# Choosing a contact process and length under two limits

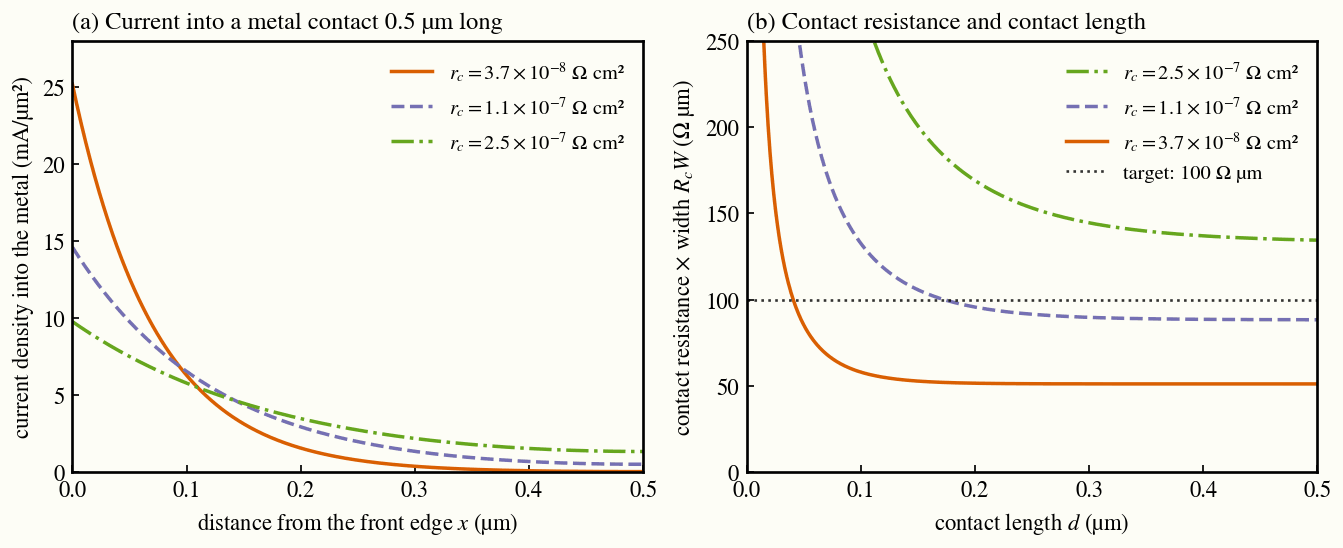

**The need.** A metal contact 1.1 µm wide must pass 2 mA into a thin semiconductor layer with a sheet resistance of 710 Ω per square. Three contact processes are available, differing in specific contact resistivity $r_c$. The design brief sets these conditions:

- Contact resistance times width, $R_cW$, at most 100 Ω µm.
- Current density into the metal at most 20 mA/µm² anywhere.
- Contact length $d$ as short as possible, in steps of 0.05 µm, allowing for patterning that may leave it 0.05 µm short.

The curves come from a transmission-line model, which treats the metal as free of resistance and the layer under it as unchanged by the contact.

**Choose the process.** In panel (b), compare the right-hand ends of the curves with the dotted line. One process misses the target even at 0.5 µm, and its curve is by then so flat that extra length will not rescue it.

Now check the other two at the front edge, $x = 0$, in panel (a). The orange process, with the lowest resistance, breaks the current limit. Shortening its contact would only make this worse, because the same current would have less area to enter.

That leaves **$r_c = 1.1\times10^{-7}$ Ω cm²**, the blue dashed curve. The conflict is built in: a lower $r_c$ lets current leave the layer sooner. This shortens the resistive path, but crowds the current at the edge. For long contacts, halving $R_cW$ doubles the edge density.

**Choose the length.** In panel (b), find where the blue curve crosses the dotted line. Add the 0.05 µm allowance and round up to the next step: **$d = 0.25$ µm**.

**Check the current at this length.** Panel (a) is drawn for 0.5 µm, but panel (b) supplies what is needed. At $d = 0.25$ µm the blue curve reads about 92 Ω µm, so the voltage across the interface at the front edge is

$$V_0 = \frac{2\ \text{mA}\times 92\ \Omega\,\text{µm}}{1.1\ \text{µm}} \approx 167\ \text{mV}.$$

Dividing by $r_c = 11$ Ω µm² (the same resistivity in other units) gives an edge density of about 15 mA/µm².

**The choice and its margin**

| Condition | As designed | 0.05 µm short | Limit |
|---|---:|---:|---:|
| $R_cW$ (Ω µm) | 92 | 96 | 100 |
| Edge density (mA/µm²) | 15 | 16 | 20 |

Resistance is the tighter limit, with 8% in hand at the design length but only 4% if the contact comes out short. In that short contact, the model lets $r_c$ rise by about 7% before the target is lost. If the process varies more than that, choose a longer contact: designing for 0.30 µm guarantees at least 0.25 µm and raises the tolerance to about 16%.

Run time: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
